# Hopping energies from a gap and a decay rate

An energy spectrum gives the gap $E_g$ of a chain; the spatial fall-off of its density matrix $\rho$ gives a decay rate $h$ per cell. Take non-interacting electrons at zero temperature on a chain with equal site energies, alternating hoppings $v$ and $w$, and a filled lower band. Continued to complex wavevector $k=\pi+i\kappa$, the band energy obeys

$$E^2=\frac{E_g^2}{4}-4vw\sinh^2\frac{\kappa}{2}.$$

The two bands meet where $E=0$, and that value of $\kappa$ is $h$. The gap and the decay rate are thus tied together by one further energy, $\sqrt{vw}$.

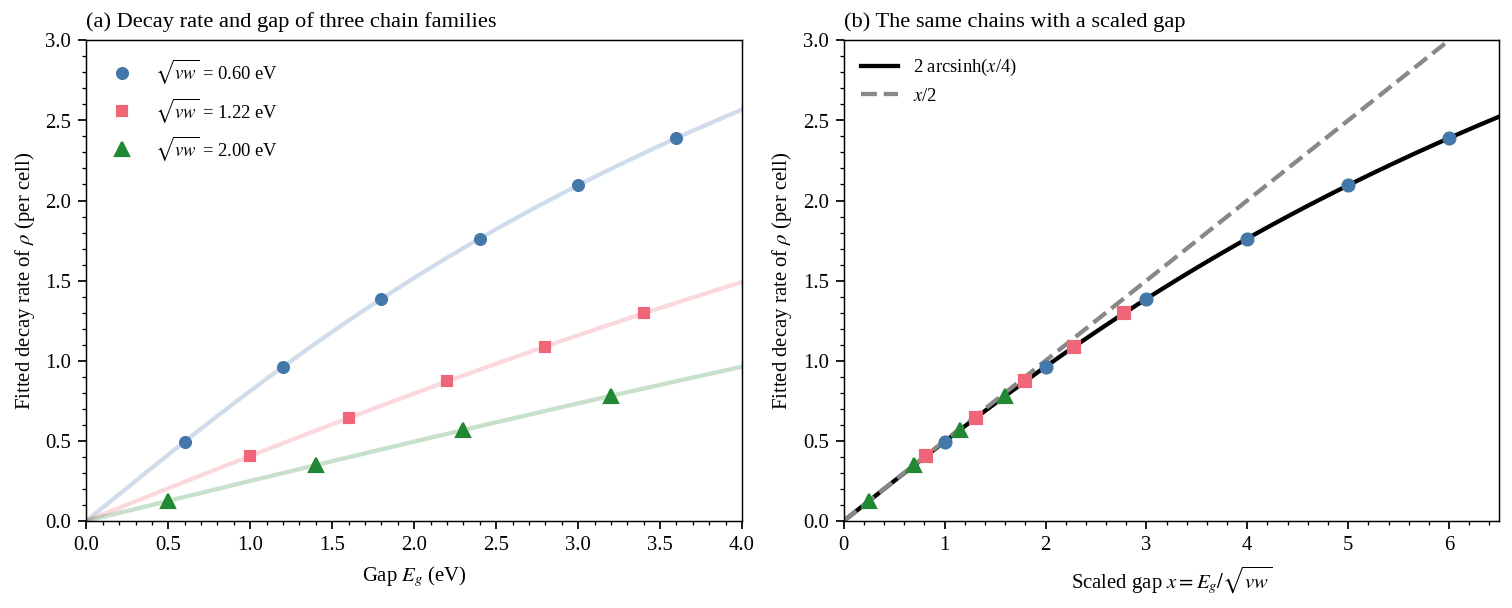

The markers are rates fitted to computed $\rho$, with its power-law factor separated from the exponential. In (a), a vertical line at any gap meets three different rates; in (b), all the chains share the black curve.

This curve turns a pair of measurements into hoppings. Suppose $E_g=2.0$ eV and $h=1.0$. In (b), go across at height 1.0 to the black curve, then down to $x$. Dividing the gap by this $x$ gives $\sqrt{vw}$, just below 1 eV. Since $|v-w|=E_g/2=1.0$ eV, the hoppings are about 1.6 and 0.6 eV. Which of them lies within the cell remains open, because exchanging $v$ and $w$ changes neither $E_g$ nor $h$.